# How 3d hydrogen shares its oscillator strength

**Student:** The Thomas–Reiche–Kuhn rule gives one electron a total oscillator strength of 1. You claim that a 3d electron sends 7/5 into the f channel. How can a part exceed the whole?

**Lecturer:** Because the other part is negative. Let me fix the conventions. I use atomic units, a fixed nucleus and no spin–orbit coupling. The radial function $u$ obeys $\int_0^\infty u^2\,dr=1$. Averaged over the initial $m$ and summed over the final $m'$, the strength is

$$f(nl\to n'l')=\frac23\,(E'-E)\,\frac{l_>}{2l+1}\left(\int_0^\infty u'\,r\,u\,dr\right)^2,$$

where $l_>$ is the larger of $l$ and $l'$. A transition to a lower level has $E'<E$, so its strength is negative. The Wigner–Kirkwood rules say

$$\sum f(l\to l+1)=\frac{(l+1)(2l+3)}{3(2l+1)},\qquad \sum f(l\to l-1)=-\frac{l(2l-1)}{3(2l+1)}.$$

The sums include the continuum. For $l=2$ they are $7/5$ and $-2/5$, which add up to 1.

**Student:** Each sum has infinitely many bound levels and a continuum. I want a case I can solve by hand.

**Lecturer:** Then take three basis functions. Start from

$$u_{3d}=N r^3e^{-r/3},\qquad N^2=\frac{(2/3)^7}{6!},\qquad E=-\frac1{18},$$

and define $\phi=r\,u_{3d}$. Each radial integral is the overlap of a final function with $\phi$. In the f channel I keep $\phi$ alone. In the p channel I keep $\phi$ and the true 2p function, $u_{2p}=r^2e^{-r/2}/\sqrt{24}$.

**Student:** What is the energy of $\phi$? It isn't an eigenfunction.

**Lecturer:** Its energy is an expectation value of the radial Hamiltonian

$$h_{l'}=-\frac12\frac{d^2}{dr^2}+\frac{l'(l'+1)}{2r^2}-\frac1r .$$

Differentiating $\phi=Nr^4e^{-r/3}$ twice gives

$$(h_3-E)\phi=\frac{1}{3r}\,\phi,\qquad (h_1-E)\phi=\left(\frac1{3r}-\frac5{r^2}\right)\phi .$$

Now $\langle\phi|r^{-1}|\phi\rangle=\langle r\rangle_{3d}=21/2$ and $\langle\phi|r^{-2}|\phi\rangle=1$. Hence

$$\langle\phi|h_3-E|\phi\rangle=\frac72,\qquad \langle\phi|h_1-E|\phi\rangle=\frac72-5=-\frac32 .$$

The squared norm is $Q=\langle\phi|\phi\rangle=\frac{8!}{6!}\left(\frac32\right)^2$, or 126. The single f level therefore lies $\frac{7}{2Q}=\frac1{36}$ above 3d. Its strength is

$$\frac23\cdot\frac35\cdot\frac1{36}\cdot Q=\frac23\cdot\frac35\cdot\frac72=\frac75 .$$

**Student:** One level carries the whole f sum. And the p channel?

**Lecturer:** There $u_{2p}$ is an eigenfunction of $h_1$, with a gap of $-\frac18+\frac1{18}=-\frac5{72}$ from 3d. Its overlap $D=\langle u_{2p}|\phi\rangle$ gives

$$D^2=\frac{2^{22}\,3^8}{5^{13}},\qquad f(3d\to2p)=\frac23\cdot\frac25\cdot\left(-\frac5{72}\right)D^2=-\frac{D^2}{54}.$$

The second level is the remainder $\chi=\phi-D\,u_{2p}$, which is orthogonal to $u_{2p}$. Since $u_{2p}$ is an eigenfunction, $h_1$ does not couple the two. So $\chi$ has squared norm $Q-D^2$, and

$$\langle\chi|h_1-E|\chi\rangle=-\frac32+\frac5{72}D^2,\qquad f_\chi=-\frac25+\frac{D^2}{54}.$$

| Model level | Gap from 3d (eV) | Squared radial integral (atomic units) | Strength |
|---|---:|---:|---:|
| 2p | −1.89 | 22.54 | −0.4175 |
| $\chi$, p channel | 0.0172 | 103.5 | 0.01747 |
| $\phi$, f channel | 0.756 | 126.0 | 1.400 |

The first two strengths add up to $-2/5$, because $D^2$ cancels.

**Student:** But $\chi$ and $\phi$ are not hydrogen levels. Perhaps the agreement is an accident of your basis.

**Lecturer:** Test that suspicion with any finite basis that contains $\phi$. Let $v_k$ be the orthonormal eigenvectors of $h_{l'}$ projected onto this basis, with energies $\varepsilon_k$. Then

$$\sum_k(\varepsilon_k-E)\,\langle v_k|\phi\rangle^2=\langle\phi|h_{l'}-E|\phi\rangle .$$

The right side does not know which other functions are present. Adding functions redistributes the strength and leaves the sum fixed. The complete set of bound and continuum states gives the same value.

**Student:** So you didn't need $u_{2p}$.

**Lecturer:** Not for the sum. With $\phi$ alone in each channel, the two strengths are already $7/5$ and $-2/5$. That is the smallest basis, since an empty channel gives zero. Including $u_{2p}$ separates the downward transition from the rest.

**Student:** Then how does hydrogen's own nf series fill the 7/5?

**Lecturer:** Put the true 4f function, proportional to $r^4e^{-r/4}$, into the strength formula. With its gap of $\frac1{18}-\frac1{32}$, it yields 1.018. The remaining 0.382 belongs to the higher nf levels and the f continuum. All of these lie above 3d, so none contributes a negative term. The model gap $1/36$ is the mean of the true gaps, weighted by the squared radial integrals.

**Student:** And why does $\chi$ sit 17.2 meV above 3d, when 4p is 661 meV above it?

**Lecturer:** Because $\chi$ also represents 3p. In this Hamiltonian 3p and 3d are degenerate. The squared integral between them is 101.2, out of the 103.5 held by $\chi$. That part enters the mean with zero gap and adds no strength.

How closely does $\chi$ resemble the true 3p function? The plot shows both radial functions, each normalized to 1, with the sign of 3p reversed to match $\chi$. They change sign at nearly the same radius and have similar outer lobes, while the inner lobe of $\chi$ is shallower.

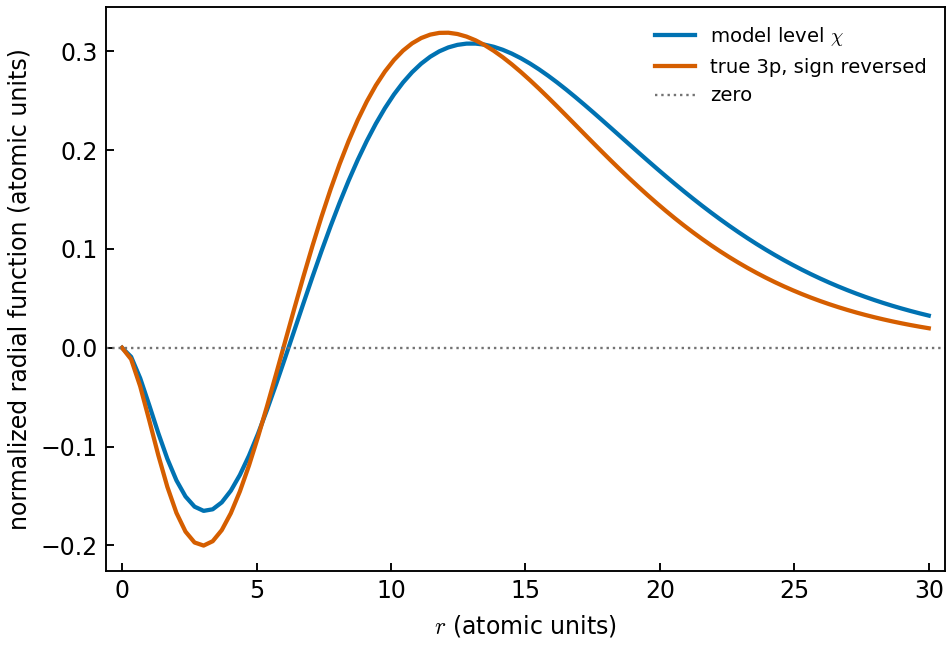

**Student:** You have used the Coulomb potential throughout. Where does the general rule come from?

**Lecturer:** Take any local central potential $V(r)$, the same in both channels, and a bound state $u$ with $h_lu=Eu$. Assume that $ru$ lies in the domain of $h_{l'}$ and that $ru^2$ vanishes at both ends. The potential then cancels:

$$(h_{l'}-E)(ru)=-u'+\frac{l'(l'+1)-l(l+1)}{2r}\,u .$$

Here $u'$ means $du/dr$. Multiply by $ru$ and integrate. Integration by parts gives $-\int ru\,u'\,dr=\frac12$, so

$$\langle ru|h_{l'}-E|ru\rangle=\frac12+\frac{l'(l'+1)-l(l+1)}2=
\begin{cases}\frac{2l+3}2,&l'=l+1,\\[2pt]-\frac{2l-1}2,&l'=l-1.\end{cases}$$

Multiplication by $\frac23\,\frac{l_>}{2l+1}$ produces the two rules. For $l=2$ the brackets are $7/2$ and $-3/2$, the very numbers of the small model. For a p electron the sums are $10/9$ and $-1/9$.

**Student:** So if the f channel had its own potential, the rule would break?

**Lecturer:** Yes, in general. Add $c/r^2$ with $c>0$ to the potential of the f channel alone. The bracket gains $\int r^2u^2\,(c/r^2)\,dr=c$, and the 3d to f sum becomes $\frac75+\frac{2c}5$. The cancellation needs one common potential.

**Student:** In an atom with several electrons, may I leave out the filled orbitals?

**Lecturer:** Not if you want these values. For independent electrons in a common local central potential, completeness runs over every orbital of the channel, filled or empty. If 2p is filled and you drop it from the 3d sum, you remove a negative term, and the p sum rises above $-2/5$.